Square-wave potential steps: formic acid oxidation on a model platinum electrode

PROBLEM

A platinum electrode in formic acid solution is represented by a model surface of identical, independent sites. Each site (*) runs an assumed two-step cycle:

  adsorption: HCOOH + * → CO* + H₂O
  removal: CO* + H₂O → CO₂ + 2 H⁺ + 2 e⁻ + *

Both steps are irreversible, and no other path is open. An empty site fills at the rate a, and a filled site empties at the rate b. These rates depend on the electrode potential E as

  a = κc exp(−x), b = b₀ exp(x), x = βe(E − E₀)/(k_BT),

where e is the elementary charge, k_B is the Boltzmann constant and c is the acid concentration at the surface, held constant.

Given conditions:
- T = 298 K, c = 100 mol/m³
- state 1: E₁ = 0.30 V; state 2: E₂ = 0.70 V, both against the same reference electrode
- switching frequency f = 4 s⁻¹; fraction of each period spent in state 1 (duty) D = 0.4

Assumed model parameters:
- κ = 0.02 m³/(mol s), b₀ = 1 s⁻¹, E₀ = 0.50 V on the same potential scale, β = 0.5
- site density Γ = 10¹⁵ cm⁻²

The rates follow each potential step at once. The turnover frequency (TOF) is the number of CO₂ molecules formed per site and time, averaged over a period once the coverage repeats from period to period.

Find:
(a) the highest TOF at any constant potential (the static apex);
(b) the TOF and the mean faradaic current density under switching;
(c) the resonance band, defined here as the frequencies at which TOF/f lies between 1 − δ and 1 + δ, with δ = 0.1;
(d) the TOF limit at high frequency, and its ratio to the static apex.

SOLUTION

(a) Static apex

The coverage θ, the fraction of filled sites, obeys

  dθ/dt = a(1 − θ) − bθ.

At constant potential it settles at θ = a/λ with λ = a + b, and the TOF is r = bθ = ab/(a + b).

The product ab = κc·b₀ does not depend on E. The sum a + b is therefore smallest when a = b, which gives

  r_max = ½√(κc·b₀).

With κc = 2.00 s⁻¹, r_max = 0.707 s⁻¹. The condition a = b puts the apex at

  E = E₀ + [k_BT/(2βe)] ln(κc/b₀) = 0.518 V.

(b) TOF under switching

Label the two states j = 1, 2. Their durations are τ₁ = D/f and τ₂ = (1 − D)/f. Write θⱼ = aⱼ/λⱼ for the static coverages, rⱼ = bⱼθⱼ for the static rates, qⱼ = exp(−λⱼτⱼ) and Δ = θ₁ − θ₂.

Within state j, at time t after its start,

  θ(t) = θⱼ + Xⱼ exp(−λⱼt).

Coverage is continuous at both switches:

  θ₁ + X₁q₁ = θ₂ + X₂
  θ₂ + X₂q₂ = θ₁ + X₁

Solving this pair gives

  X₁ = −Δ(1 − q₂)/(1 − q₁q₂)
  X₂ = Δ(1 − q₁)/(1 − q₁q₂)

The number of turnovers per site in state j is the integral of bⱼθ(t) over τⱼ:

  Nⱼ = rⱼτⱼ + (bⱼ/λⱼ)Xⱼ(1 − qⱼ).

Since bⱼ/λⱼ = 1 − θⱼ, the two transient terms add to

  Δ[(1 − θ₂) − (1 − θ₁)]G = Δ²G, with G = (1 − q₁)(1 − q₂)/(1 − q₁q₂).

Multiplying N₁ + N₂ by f gives the closed solution:

  TOF = r̄ + fΔ²G, with r̄ = Dr₁ + (1 − D)r₂.

The numbers for the two states are:

State 1 (E₁ = 0.30 V)
  a₁ = 98.2 s⁻¹, b₁ = 0.0204 s⁻¹, λ₁ = 98.2 s⁻¹
  θ₁ = 0.99979, r₁ = 0.0204 s⁻¹
  τ₁ = 0.100 s, q₁ = 5.41 × 10⁻⁵

State 2 (E₂ = 0.70 V)
  a₂ = 0.0407 s⁻¹, b₂ = 49.1 s⁻¹, λ₂ = 49.2 s⁻¹
  θ₂ = 0.00083, r₂ = 0.0407 s⁻¹
  τ₂ = 0.150 s, q₂ = 6.28 × 10⁻⁴

Hence Δ² = 0.99793, G = 0.99932 and r̄ = 0.0326 s⁻¹, so that

  TOF = 0.0326 s⁻¹ + (4 s⁻¹)(0.99793)(0.99932) = 4.02 s⁻¹.

This is 5.69 times the static apex, although each of the two potentials held constant gives a TOF below the apex.

Each turnover releases two electrons, so the mean faradaic current density is

  j = 2eΓ·TOF = 1.29 mA/cm².

(c) Resonance band

Dividing the closed solution by f gives the turnovers per site and period:

  TOF/f = r̄/f + Δ²G.

This is close to 1 when three conditions hold together: Δ² is close to 1, f is much larger than r̄, and both qⱼ are much smaller than 1. Each site then fills about once and empties about once per period.

To find the edges, rewrite G with hyperbolic functions:

  G = 2/[coth(λ₁τ₁/2) + coth(λ₂τ₂/2)].

A higher f shortens both τⱼ, which raises both coth terms and lowers G. The term r̄/f falls too. TOF/f therefore decreases steadily with f and crosses each bound at most once.

Lower edge, TOF/f = 1 + δ. Dropping q₁ and q₂ sets G = 1, and

  f_low = r̄/(1 + δ − Δ²) = 0.319 s⁻¹.

At this frequency the larger of the two dropped terms is q₂ = 7.0 × 10⁻⁴¹.

Upper edge, TOF/f = 1 − δ. A numerical solution of the full equation gives

  f_high = 11.3 s⁻¹.

Check: at f_high, q₁ = 0.0312, q₂ = 0.0742 and G = 0.8990, so r̄/f + Δ²G = 0.900.

The band runs from 0.319 to 11.3 s⁻¹ and contains the given frequency.

(d) High-frequency limit

Let A = Dλ₁ and B = (1 − D)λ₂. With z₁ = A/(2f) and z₂ = B/(2f), the coth form becomes

  fG = 1/[(z₁ coth z₁)/A + (z₂ coth z₂)/B].

The derivative of z coth z is (sinh 2z − 2z)/(2 sinh² z), which is positive for z > 0. Raising f lowers z₁ and z₂, so fG rises with f, and the TOF rises with it. As z → 0, z coth z → 1, and fG approaches AB/(A + B). Therefore

  TOF → r̄ + Δ²AB/(A + B).

Write ⟨a⟩ = Da₁ + (1 − D)a₂ = Aθ₁ + Bθ₂, and ⟨b⟩ = Db₁ + (1 − D)b₂ = A(1 − θ₁) + B(1 − θ₂). Also r̄ = Aθ₁(1 − θ₁) + Bθ₂(1 − θ₂). Putting the limit over the common denominator A + B = ⟨a⟩ + ⟨b⟩ turns its numerator into ⟨a⟩⟨b⟩:

  TOF∞ = ⟨a⟩⟨b⟩/(⟨a⟩ + ⟨b⟩).

Here ⟨a⟩ = 39.3 s⁻¹ and ⟨b⟩ = 29.5 s⁻¹, so

  TOF∞ = 16.8 s⁻¹,

which is 23.8 times the static apex. The limit exceeds the apex because the average rates ⟨a⟩ and ⟨b⟩ are both large, whereas at constant potential the fixed product ab makes one rate small when the other is large.

The plot below shows the TOF against the switching frequency, with the potentials fixed at 0.30 V and 0.70 V and the duty at 0.4. Within the resonance band, from 0.319 to 11.3 s⁻¹, the TOF stays close to the line TOF = f and rises past the static apex. At lower frequencies it lies above that line, and at higher frequencies it falls below the line and levels off at TOF∞.

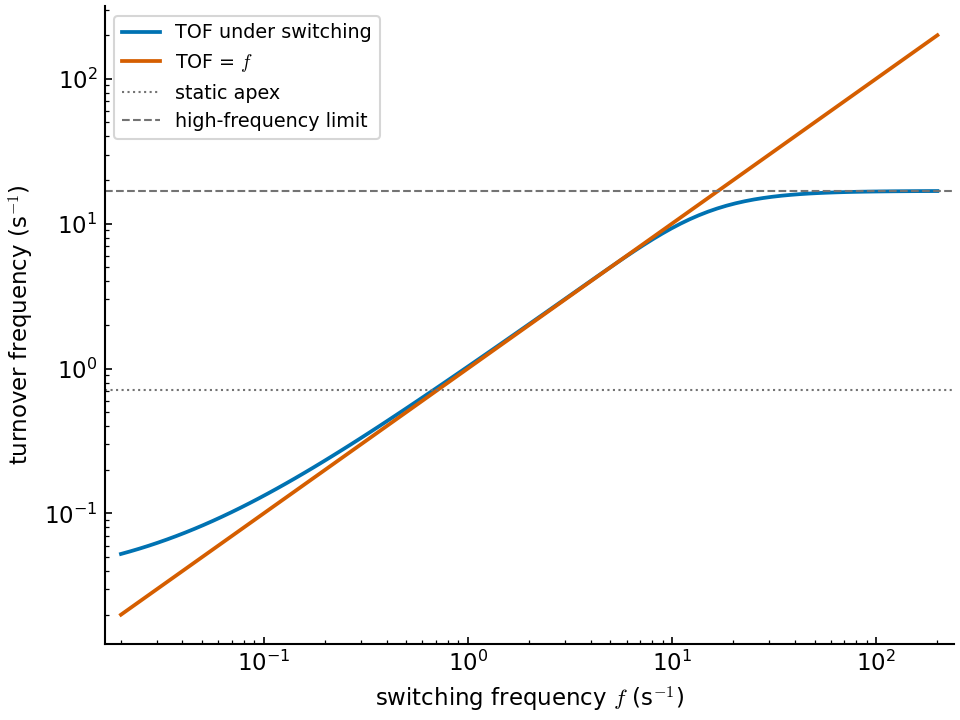

RESULTS

(a) r_max = 0.707 s⁻¹
(b) TOF = 4.02 s⁻¹, j = 1.29 mA/cm²
(c) resonance band: 0.319 to 11.3 s⁻¹
(d) TOF∞ = 16.8 s⁻¹, 23.8 times the static apex

These values belong to the model with its assumed parameters.